# A flat lens-shaped dot as a parabolic potential: margin comments

**Comment 1. The premises, and what is to be shown.**
One electron obeys a single-band effective-mass equation with constant masses $m_z$ along the axis and $m_\parallel$ in the plane. It is confined by hard walls to the lens
$$0<z<h(r),\qquad h(r)=h_0\left(1-\frac{r^2}{R^2}\right),\qquad r<R .$$
The wave function vanishes on the flat base and on the curved top. Energies are counted from the band edge inside the dot; strain, spin and external fields are left out. The Hamiltonian is
$$H=-\frac{\hbar^2}{2m_\parallel}\nabla_\parallel^2-\frac{\hbar^2}{2m_z}\frac{\partial^2}{\partial z^2}.$$
The claim is that for $h_0\ll R$ the low levels are those of a two-dimensional oscillator with
$$\hbar\omega_0=\frac{\sqrt2\,\pi\hbar^2}{\sqrt{m_zm_\parallel}\,h_0R},$$
standing on the energy $E_0=\pi^2\hbar^2/(2m_zh_0^2)$, with corrections of relative order $h_0/R$. Comments 2 to 4 derive the oscillator. Comments 5 to 8 prove the order of the corrections for the lowest level of each angular momentum.

**Comment 2. Why a vertical energy may act as a lateral potential.**
Hold $r$ fixed. The lowest vertical state and its energy are
$$\varphi(z;r)=\sqrt{\frac{2}{h}}\,\sin\frac{\pi z}{h},\qquad V(r)=\frac{\pi^2\hbar^2}{2m_zh(r)^2}.$$
Now take $\psi=f(x,y)\,\varphi(z;r)$ with a free lateral factor $f$, and insert it into the energy $\langle\psi|H|\psi\rangle$. The lateral gradient acts on both factors:
$$\int_0^h|\nabla_\parallel\psi|^2dz=|\nabla f|^2+|f|^2\int_0^h|\nabla_\parallel\varphi|^2dz+\nabla|f|^2\cdot\int_0^h\varphi\,\nabla_\parallel\varphi\,dz .$$
The last integral is half the gradient of $\int_0^h\varphi^2dz=1$, because $\varphi$ vanishes at the moving limit $z=h(r)$. So it is zero, and
$$\langle H\rangle=\int\left[\frac{\hbar^2}{2m_\parallel}|\nabla f|^2+(V+W)|f|^2\right]dx\,dy,\qquad W=\frac{\hbar^2}{2m_\parallel}\int_0^h|\nabla_\parallel\varphi|^2dz .$$
Making this stationary over normalised $f$ gives a two-dimensional Schrödinger equation with potential $V+W$. The adiabatic reduction keeps $V$ and drops $W$.

**Comment 3. The term that is dropped.**
The state $\varphi$ depends on $r$ through $h$, so $|\nabla_\parallel\varphi|^2=(h')^2(\partial\varphi/\partial h)^2$. With $t=z/h$,
$$\int_0^h\left(\frac{\partial\varphi}{\partial h}\right)^2dz=\frac{2}{h^2}\int_0^1\left(\tfrac12\sin\pi t+\pi t\cos\pi t\right)^2dt .$$
The three parts of the integral over $t$ are $\frac18$, $-\frac14$ and $\frac{\pi^2}{6}+\frac14$. Therefore
$$W=\frac{\hbar^2}{2m_\parallel}\,C\left(\frac{h'}{h}\right)^2=\frac{\hbar^2}{2m_\parallel R^2}\,\frac{4C\rho^2}{(1-\rho^2)^2},\qquad C=\frac{\pi^2}{3}+\frac14,\quad \rho=\frac rR .$$
$W$ vanishes on the axis. Its effect on the levels is followed in Comment 7.

**Comment 4. The factor $\sqrt2$, and what "near the axis" means.**
The potential contains the inverse square of the height. For $0\le\rho<1$,
$$\frac{1}{(1-\rho^2)^2}=1+2\rho^2+3\rho^4+4\rho^6+\dots ,$$
so the quadratic part of $V$ is $2E_0r^2/R^2$. Setting it equal to $\frac12m_\parallel\omega_0^2r^2$ gives
$$\omega_0^2=\frac{4E_0}{m_\parallel R^2}=\frac{2\pi^2\hbar^2}{m_zm_\parallel h_0^2R^2},$$
whose root, multiplied by $\hbar$, is the stated result.

The oscillator length is $\ell=\sqrt{\hbar/(m_\parallel\omega_0)}$. Its squared ratio to the lens radius is the small parameter of the problem:
$$\lambda=\frac{\ell^2}{R^2}=\frac{\hbar\omega_0}{4E_0}=\frac{1}{\sqrt2\,\pi}\sqrt{\frac{m_z}{m_\parallel}}\;\frac{h_0}{R}.$$
The middle form follows from $\ell^2/R^2=\hbar\omega_0/(m_\parallel\omega_0^2R^2)$ and $m_\parallel\omega_0^2R^2=4E_0$. At a fixed mass ratio, a flat lens thus confines the oscillator state to a small part of its own radius.

In the units $x=r/\ell$ for length and $\hbar\omega_0$ for energy,
$$\frac{V}{\hbar\omega_0}=\frac{1}{4\lambda(1-\lambda x^2)^2}=\frac1{4\lambda}+\frac{x^2}{2}+\frac{3\lambda}{4}x^4+\lambda^2x^6+\dots$$
All further coefficients are positive. The first term is $E_0/\hbar\omega_0$, the second is the oscillator, and the third is the leading anharmonic term.

**Comment 5. What the oscillator predicts, and the first correction to it.**
The lens is rotationally symmetric, so each level can be assigned an angular momentum $m\hbar$. Write $k=|m|$. The lowest oscillator state for given $m$ has the radial factor $x^ke^{-x^2/2}$ and the energy $(k+1)\hbar\omega_0$ above $E_0$. In this state
$$\langle x^4\rangle=\frac{\int_0^\infty x^{2k+5}e^{-x^2}dx}{\int_0^\infty x^{2k+1}e^{-x^2}dx}=(k+1)(k+2).$$
First-order perturbation theory with the term $\frac34\lambda x^4$ then suggests
$$\frac{E_k-E_0}{\hbar\omega_0}=(k+1)+\frac34(k+1)(k+2)\lambda+O(\lambda^2).\qquad(\ast)$$
This argument has two gaps. The series for $V$ does not converge for $\lambda x^2\ge1$, where the oscillator state still has a tail, and the adiabatic step itself has not been controlled. Both gaps close if $E_k$, the lowest energy of the full three-dimensional $H$ at given $|m|=k$, is enclosed between two bounds that share the expansion $(\ast)$.

**Comment 6. A lower bound that needs no adiabatic assumption.**
Let $\psi=e^{im\theta}\chi(r,z)$ be the lowest eigenfunction at given $m$, with $\theta$ the azimuth.

*Vertical part.* At each $r$, the function $\chi$ vanishes at $z=0$ and $z=h(r)$. The lowest hard-wall energy bounds its vertical kinetic energy from below:
$$\frac{\hbar^2}{2m_z}\int_0^h|\partial_z\chi|^2dz\ge V(r)\int_0^h|\chi|^2dz .$$

*Lateral part.* Choose a function $F(r)$ that is positive for $r>0$, and write $\chi=Fg$. Expanding the derivatives confirms that
$$r|\partial_r\chi|^2=rF^2|\partial_rg|^2+\partial_r\left(r|\chi|^2\frac{F'}{F}\right)-|\chi|^2\frac{(rF')'}{F}.$$
At fixed $z$, integrate over $r$ from the axis to the wall. At the wall $\chi=0$. At the axis the bracket also vanishes for the $F$ chosen below: for $k=0$ because $F'/F\to0$, and for $k\ge1$ because $\chi\to0$ while $rF'/F\to k$. The total derivative therefore drops out. The first term on the right is not negative, so
$$\int r|\partial_r\chi|^2dr\ge-\int r|\chi|^2\,\frac{(rF')'}{rF}\,dr .$$

*Together.* Adding the two parts and the centrifugal energy, $E_k$ is at least the smallest value over $r$ of the local energy
$$\varepsilon(r)=\frac{\hbar^2}{2m_\parallel}\left[-\frac{(rF')'}{rF}+\frac{k^2}{r^2}\right]+V(r).$$

*Choice of $F$.* Take $F=x^k\exp(-\frac12ax^2-\frac14bx^4)$. Differentiation gives, in units of $\hbar\omega_0$,
$$\varepsilon=(k+1)a+(k+2)bx^2-\tfrac12(ax+bx^3)^2+\frac{V}{\hbar\omega_0}.$$
Insert the series of $V$, which converges inside the lens because $\lambda x^2=\rho^2<1$. The terms in $x^2$ and $x^4$ cancel if
$$a^2=1+2(k+2)b,\qquad ab=\tfrac34\lambda .$$
Eliminating $b$ leaves one equation for $a=a_k$:
$$a_k(a_k^2-1)=\tfrac32(k+2)\lambda,\qquad a_k>1 .$$
It has one such root, since the left side rises steadily from zero for $a_k>1$. The remaining $x^6$ term has the coefficient $\lambda^2-\frac12b^2$. Because $b=3\lambda/(4a_k)<\frac34\lambda$, this coefficient is positive, and so are those of all higher terms. The smallest value of $\varepsilon$ is therefore the one at $x=0$:
$$E_k\ge E_0+(k+1)\,a_k\,\hbar\omega_0 .$$
For small $\lambda$, put $a_k=1+\delta$. Then $2\delta+O(\delta^2)=\frac32(k+2)\lambda$, so $a_k=1+\frac34(k+2)\lambda+O(\lambda^2)$, and the bound has the expansion $(\ast)$.

**Comment 7. An upper bound that includes the dropped term.**
By the variational principle at fixed $m$, any trial function that vanishes on the walls gives an upper bound to $E_k$. Take the product of Comment 2 with
$$f=e^{im\theta}\rho^k(1-\rho^2)^{s/2},\qquad s=\frac1\lambda>1 .$$
For small $\lambda$ the last factor tends to $e^{-x^2/2}$ at fixed $x$, and unlike the Gaussian it vanishes at the rim. Put $u=1-\rho^2$. Then $\rho\,d\rho=-\frac12du$, and the averages over $|f|^2$ are ratios of Beta functions:
$$\left\langle\frac1u\right\rangle=\frac{s+k+1}{s},\qquad \left\langle\frac1{u^2}\right\rangle=\frac{(s+k+1)(s+k)}{s(s-1)} .$$
Differentiating $f$ gives
$$-R^2\,\frac{\nabla^2f}{f}=\frac{s(s+2k)}{u}-\frac{s(s-2)}{u^2},$$
and the boundary term in the partial integration of $|\nabla f|^2$ vanishes because $s>1$. The averages needed are therefore
$$R^2\langle-\nabla^2\rangle=\frac{s(k+1)(s+k+1)}{s-1},\qquad \left\langle\frac{\rho^2}{u^2}\right\rangle=\left\langle\frac1{u^2}\right\rangle-\left\langle\frac1u\right\rangle=\frac{(k+1)(s+k+1)}{s(s-1)} .$$
The lateral energy unit is $\hbar^2/(2m_\parallel R^2)=\frac12\lambda\hbar\omega_0$. Adding kinetic energy, $V$ and $W$, and setting $s=1/\lambda$, gives $E_k\le U_k\hbar\omega_0$ with
$$U_k=\frac{1+(k+1)\lambda}{1-\lambda}\left[\frac{1+k\lambda}{4\lambda}+\frac{k+1}{2}+2C(k+1)\lambda^2\right].$$
The term with $C$ comes from $W$ and enters at order $\lambda^2$.

To expand, note that the prefactor is $1+(k+2)\lambda+(k+2)\lambda^2+\dots$, and the bracket is $\frac1{4\lambda}+\frac{3k+2}{4}+O(\lambda^2)$. Their product has

- the leading term $\frac{1}{4\lambda}$, which is $E_0/\hbar\omega_0$;
- the constant $\frac{k+2}{4}+\frac{3k+2}{4}=k+1$;
- the coefficient of $\lambda$ equal to $\frac{k+2}{4}+\frac{(k+2)(3k+2)}{4}=\frac34(k+1)(k+2)$.

This is again the expansion $(\ast)$.

**Comment 8. What the two bounds prove.**
For every $k$ and $0<\lambda<1$,
$$(k+1)\,a_k\le\frac{E_k-E_0}{\hbar\omega_0}\le U_k-\frac1{4\lambda}.$$
Both sides agree through first order in $\lambda$, so $(\ast)$ holds for the three-dimensional lens. The excitation above $E_0$ deviates from the oscillator value by the relative amount
$$\frac34(k+2)\lambda=\frac{3(k+2)}{4\sqrt2\,\pi}\sqrt{\frac{m_z}{m_\parallel}}\;\frac{h_0}{R}$$
to first order, at fixed $k$ and fixed mass ratio. This is the stated order $h_0/R$. Its source is the quartic term of $V$, and its sign is positive because $V$ rises faster than its quadratic part.

The plot below shows the two bounds for $k=0$ as functions of $\lambda$, together with the first-order formula $(\ast)$ and the oscillator value. As $\lambda$ decreases, the bounds close on the first-order line from both sides, and all three tend to the oscillator value. At larger $\lambda$ the upper bound departs from that line faster than the lower one.

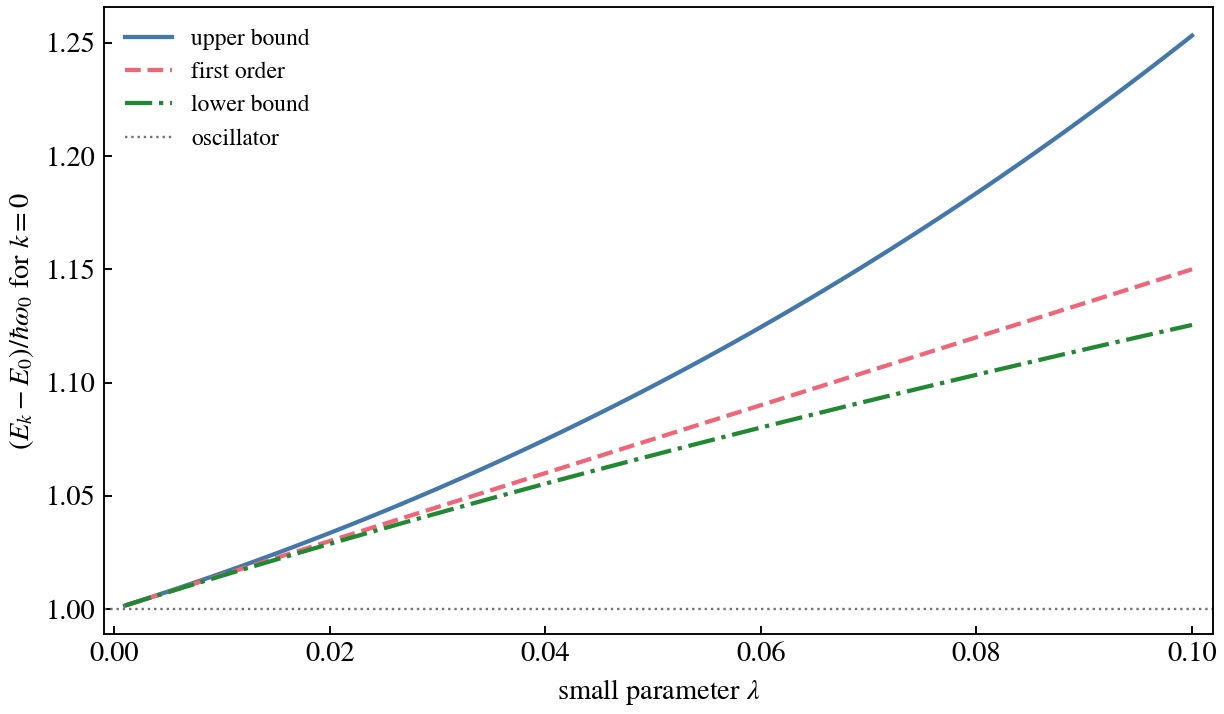

The word "relative" refers to the oscillator value $(k+1)\hbar\omega_0$. Measured against $E_0=\hbar\omega_0/(4\lambda)$, the same shift is $3(k+1)(k+2)\lambda^2$, which is of order $(h_0/R)^2$.

The spacing between the lowest levels with $|m|=1$ and $m=0$ follows from $(\ast)$:
$$E_1-E_0^{\rm g}=\hbar\omega_0\left[1+3\lambda+O(\lambda^2)\right],$$
where $E_0^{\rm g}$ denotes the ground-state energy, that is $E_k$ at $k=0$, as distinct from the vertical energy $E_0$.

**Comment 9. Numbers for a flat CdSe island in ZnSe.**
The island is modelled as a hard-wall lens of height $h_0=$ 2 nm. The radius $R=$ 10 nm and the isotropic electron mass $m_z=m_\parallel=$ 0.12 $m_e$, with $m_e$ the free-electron mass, are assumed. The energies below are therefore those of the model.

The formulas of Comments 1 and 4 give

- vertical energy $E_0=$ 783 meV;
- oscillator quantum $\hbar\omega_0=$ 141 meV;
- oscillator length $\ell=$ 2.12 nm;
- small parameter $\lambda=$ 0.0450.

The levels above $E_0$, in meV, are:

| $\lvert m\rvert$ | oscillator | lower bound | first order, $(\ast)$ | upper bound |
|---|---|---|---|---|
| 0 | 141.1 | 149.8 | 150.6 | 153.2 |
| 1 | 282.1 | 307.2 | 310.7 | 316.7 |

Subtracting opposite bounds encloses the spacing of these two levels between 154.0 and 166.9 meV. The first-order formula gives 160.1 meV. The spacing in this model thus exceeds $\hbar\omega_0$, by at least 9.2 and at most 18 percent.